# Volume-filling size of fractal exhaust powder

## 1. Result

Equal aggregates of primary radius $a$ and fractal dimension $D_f<3$ are suspended at solid volume fraction $\phi$. Their envelope volumes add up to the whole suspension volume at the radius

$$
R_*=a\,\phi^{-1/(3-D_f)} .
$$

The derivation has three parts: count the aggregates, add their envelopes, set the sum equal to the available volume.

## 2. Premises and conventions

1. A closed portion of suspension has fixed total volume $V$, gas and solid together. No powder enters, leaves or settles out of it.
2. The solid consists of $N_p$ equal spheres of radius $a$, the primaries. They stick without merging, so their number and radius stay fixed.
3. The solid volume fraction is solid volume divided by $V$, with $0<\phi<1$.
4. At a given stage all aggregates are equal. Each holds $k$ primaries. Section 7 drops this premise.
5. Size and content are linked by
$$
k=\left(\frac{R}{a}\right)^{D_f},\qquad 1\le D_f<3 .
$$
The same $D_f$ holds throughout growth, and $k$ is treated as a continuous variable.
6. The envelope is the sphere of radius $R$ defined by this law. It is a nominal sphere and need not be the smallest sphere that encloses every primary. Setting $k=1$ gives $R=a$, so a single primary is its own envelope.
7. Filling means that the sum of all envelope volumes equals $V$.

Write $x=R/a$ for the scaled radius.

## 3. Counting the aggregates

One primary has the volume

$$
v_a=\frac{4\pi}{3}a^3 .
$$

By the definition of $\phi$,

$$
\phi=\frac{N_p v_a}{V}
\quad\Longrightarrow\quad
\frac{N_p}{V}=\frac{\phi}{v_a}.
$$

Each aggregate uses $k$ primaries. The number of aggregates per suspension volume is therefore

$$
n=\frac{N_p}{kV}=\frac{\phi}{k\,v_a}
=\frac{3\phi}{4\pi a^3}\,x^{-D_f}.
$$

Growth lowers $n$ and leaves $\phi$ unchanged, because the product $n k v_a$ is the conserved solid volume per suspension volume.

## 4. Adding the envelopes

The volume of one envelope follows from summing spherical shells:

$$
v_R=\int_0^R 4\pi r^2\,dr=\frac{4\pi}{3}R^3=v_a x^3 .
$$

Define the envelope volume fraction $\eta$ as the sum of envelope volumes per suspension volume:

$$
\eta=n v_R=\frac{\phi}{x^{D_f}v_a}\,v_a x^3 .
$$

The primary volume cancels:

$$
\boxed{\eta=\phi\left(\frac{R}{a}\right)^{3-D_f}}
$$

The two exponents have separate origins. The 3 comes from the envelope volume. The $-D_f$ comes from the falling number of aggregates.

**Pairwise growth.** Let all aggregates merge in equal pairs. Then $n$ halves, $k$ doubles and $R$ grows by the factor $2^{1/D_f}$. Hence

$$
\frac{\eta_{\text{after}}}{\eta_{\text{before}}}
=\frac12\left(2^{1/D_f}\right)^3
=2^{\,3/D_f-1}>1 .
$$

The inequality follows from $D_f<3$. Each merger encloses additional gas, while the solid volume is conserved. Starting from single primaries, $g$ such stages give

$$
\eta_g=\phi\,2^{\,g(3/D_f-1)} .
$$

This agrees with the boxed formula, since $k=2^g$ means $x=2^{g/D_f}$.

## 5. The filling condition

First show that filling is reached once. The derivative is

$$
\frac{d\eta}{dx}=(3-D_f)\,\phi\,x^{2-D_f}>0 .
$$

So $\eta$ rises strictly with $x$. It starts at $\eta(1)=\phi<1$ and grows without bound as $x\to\infty$. By continuity there is exactly one $x_*>1$ with $\eta(x_*)=1$.

Solve for it:

$$
\phi\,x_*^{3-D_f}=1
\;\Longrightarrow\;
x_*^{3-D_f}=\phi^{-1}
\;\Longrightarrow\;
x_*=\phi^{-1/(3-D_f)} .
$$

The last step takes a positive root, which is allowed because $3-D_f>0$. Multiplication by $a$ gives

$$
\boxed{R_*=a\,\phi^{-1/(3-D_f)}}
$$

The number of primaries per aggregate at filling is

$$
k_*=x_*^{D_f}=\phi^{-D_f/(3-D_f)} .
$$

The corresponding number of pairwise stages, read as a continuous variable, is

$$
g_*=\log_2 k_*=\frac{D_f}{3-D_f}\,\log_2\frac1\phi .
$$

If $g_*$ is not an integer, filling is passed during the next whole stage.

**Case $D_f=3$.** The same count gives $\eta=\phi$ at every radius. Such growth never reaches $\eta=1$ when $\phi<1$. This is why the premise $D_f<3$ is needed.

## 6. What the filling radius means

**Internal solid fraction.** Assign the solid volume of an aggregate to its envelope. The mean solid fraction of the envelope is

$$
\phi_{\text{in}}=\frac{k v_a}{v_R}=x^{D_f-3}.
$$

Comparison with Section 4 gives $\eta=\phi/\phi_{\text{in}}$. At filling,

$$
\phi_{\text{in}}(R_*)=\phi .
$$

The aggregate has thus become as dilute as the suspension that contains it. For solid density $\rho_s$, the envelope density $\rho_s\phi_{\text{in}}$ then equals the mass of powder per suspension volume.

**A bound on separate envelopes.** Disjoint envelopes that lie inside $V$ have a total volume of at most $V$. They therefore require $\eta\le1$, that is, $R\le R_*$. Beyond $R_*$ the envelopes cannot all be separate. This is a necessary condition. It does not say that equal spheres can be packed without gaps up to $R_*$.

**Contact on a lattice.** Contact comes earlier for a specified arrangement. Put one aggregate in each cell of a simple cubic lattice. The cell volume is $1/n$, so the nearest spacing is $s=n^{-1/3}$. Envelopes touch when $s=2R$, which means $n=1/(8R^3)$. Then

$$
\eta_c=\frac{1}{8R^3}\,\frac{4\pi}{3}R^3=\frac{\pi}{6}.
$$

Setting $\phi x_c^{3-D_f}=\pi/6$ yields

$$
R_c=a\left(\frac{\pi}{6\phi}\right)^{1/(3-D_f)}
=R_*\left(\frac{\pi}{6}\right)^{1/(3-D_f)} .
$$

Since $\pi/6<1$, it follows that $R_c<R_*$. This formula applies when $\phi\le\pi/6$, so that $R_c\ge a$. The two radii answer different questions: $R_c$ marks contact on this lattice, and $R_*$ marks equality of volumes.

## 7. Unequal aggregates

Now let class $i$ contain $n_i$ aggregates per suspension volume, each with $k_i$ primaries. Keep the same $a$ and $D_f$ in all classes. From $R_i=a k_i^{1/D_f}$, each envelope has the volume $v_a k_i^{3/D_f}$. Therefore

$$
\phi=v_a\sum_i n_i k_i,\qquad
\eta=v_a\sum_i n_i k_i^{q},\qquad q=\frac{3}{D_f}>1 .
$$

Let angle brackets denote averages weighted by number. Division gives

$$
\eta=\phi\,\frac{\langle k^q\rangle}{\langle k\rangle}.
$$

The function $k^q$ is convex for $q>1$. Jensen's inequality gives $\langle k^q\rangle\ge\langle k\rangle^q$, hence

$$
\eta\ge\phi\,\langle k\rangle^{q-1}.
$$

The right side is the equal-size result at the same mean content. At filling $\eta=1$, so

$$
\langle k\rangle_{\text{fill}}\le\phi^{-1/(q-1)}
=\phi^{-D_f/(3-D_f)}=k_* .
$$

A spread in size cannot raise the mean content required for filling.

**Two classes.** Let half of the aggregates hold $m/2$ primaries and half hold $3m/2$. Their mean is $m$, and

$$
\eta=\phi B m^{q-1},\qquad
B=\frac12\left[\left(\frac12\right)^q+\left(\frac32\right)^q\right].
$$

Filling occurs at

$$
m_*=(\phi B)^{-1/(q-1)} .
$$

Strict convexity gives $B>1$, so $m_*<k_*$, as the inequality requires.

## 8. Change of radius convention

Suppose the size law is stated with the radius of gyration $R_g$:

$$
k=k_g\left(\frac{R_g}{a}\right)^{D_f}.
$$

Let the envelope radius be $R=bR_g$, with constant $b>0$. Substitution gives

$$
k=A\left(\frac Ra\right)^{D_f},\qquad A=k_g b^{-D_f}.
$$

The number of aggregates now carries a factor $1/A$. The envelope fraction and filling radius become

$$
\eta=\frac{\phi}{A}\left(\frac Ra\right)^{3-D_f},\qquad
R_*=a\left(\frac A\phi\right)^{1/(3-D_f)} .
$$

The convention of Section 2 is $A=1$. A prefactor fitted to $R_g$ must be converted in this way before it is used with an envelope radius. The internal solid fraction is now $A(R/a)^{D_f-3}$, and it still equals $\phi$ at filling.

## 9. Sensitivity

For $A=1$, take the logarithm of the filling radius:

$$
\ln\frac{R_*}{a}=\frac{\ln(1/\phi)}{3-D_f}.
$$

Differentiate at fixed $a$:

$$
\frac{\partial\ln R_*}{\partial\ln\phi}=-\frac1{3-D_f},\qquad
\frac{\partial\ln R_*}{\partial D_f}=\frac{\ln(1/\phi)}{(3-D_f)^2}.
$$

A higher solid fraction lowers $R_*$. A higher fractal dimension raises it, because each envelope then holds more solid and fewer aggregates are present at a given radius. At fixed $\phi$ and $D_f$, $R_*$ is proportional to $a$.

## 10. Illustration: dense silica suspension in a filter hopper

Consider a closed portion of suspension in the hopper. The given powder loading is $c_s=$ 200 g/m³, measured per total suspension volume. The model silica powder has an assumed solid density $\rho_s=$ 2.2 g/cm³, an assumed primary radius $a=$ 10 nm and an assumed fractal dimension $D_f=$ 1.8. The size law has $A=1$, and the aggregates are equal.

**Solid fraction.** Mass per suspension volume divided by mass per solid volume gives

$$
\phi=\frac{c_s}{\rho_s}.
$$

Its value is 9.09 × 10⁻⁵.

**Filling size.** The scaled radius $\phi^{-1/(3-D_f)}$ is 2330. Multiplication by $a$ gives $R_*=$ 2.33 × 10⁴ nm.

**Content and number.** Each aggregate then holds $k_*=$ 1.15 × 10⁶ primaries. At filling, $n_*=1/v_{R_*}$, which gives 1.88 × 10⁷ aggregates per cm³. Multiplying $n_*$ by $k_*v_a\rho_s$ returns the given loading, so the mass balance closes.

**Growth stages.** Pairwise merging from single primaries gives $g_*=$ 20.1. Filling has been reached or passed after 21 whole stages.

**Contact and size spread.** On the simple cubic lattice, envelopes touch at $R_c=$ 1.36 × 10⁴ nm, below $R_*$. For the two-class mixture of Section 7, the mean content at filling is 9.47 × 10⁵ primaries, below $k_*$.

**Effect of the fractal dimension.** Raise the assumed $D_f$ by 0.1 at the same loading. The filling radius is multiplied by

$$
\exp\!\left[\ln\frac1\phi\left(\frac1{3-D_f-\Delta D_f}-\frac1{3-D_f}\right)\right],
$$

which equals 2.02. The calculated $R_*$ belongs to the model powder with the stated density, primary radius and fractal dimension.

How strongly does the filling radius depend on the fractal dimension at different powder loadings? The figure plots $R_*$ on a logarithmic scale against $D_f$ for three loadings $c_s$, with $a=$ 10 nm and $\rho_s=$ 2.2 g/cm³ held fixed. Each curve steepens as $D_f$ rises, and the curves move apart, so the loading also matters more for aggregates of higher fractal dimension.

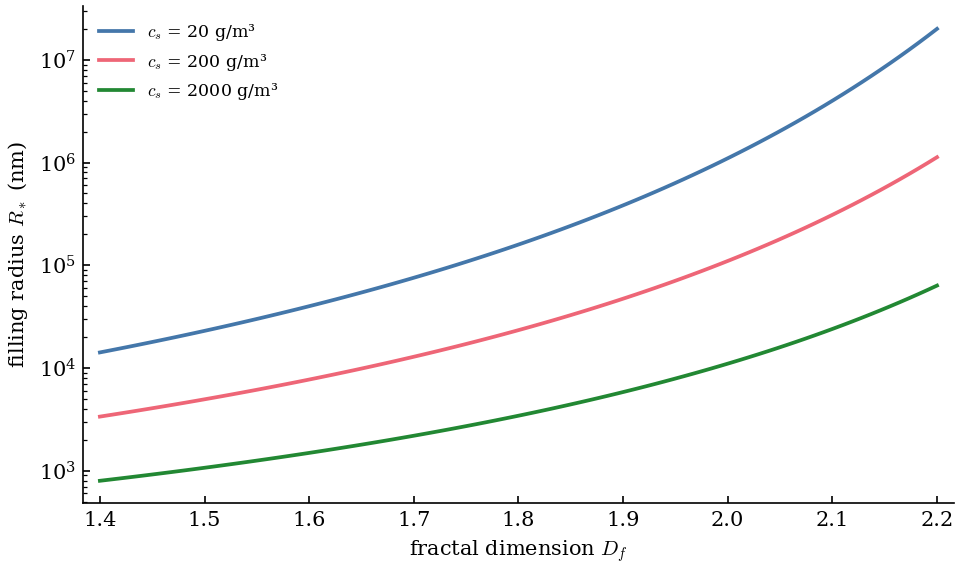

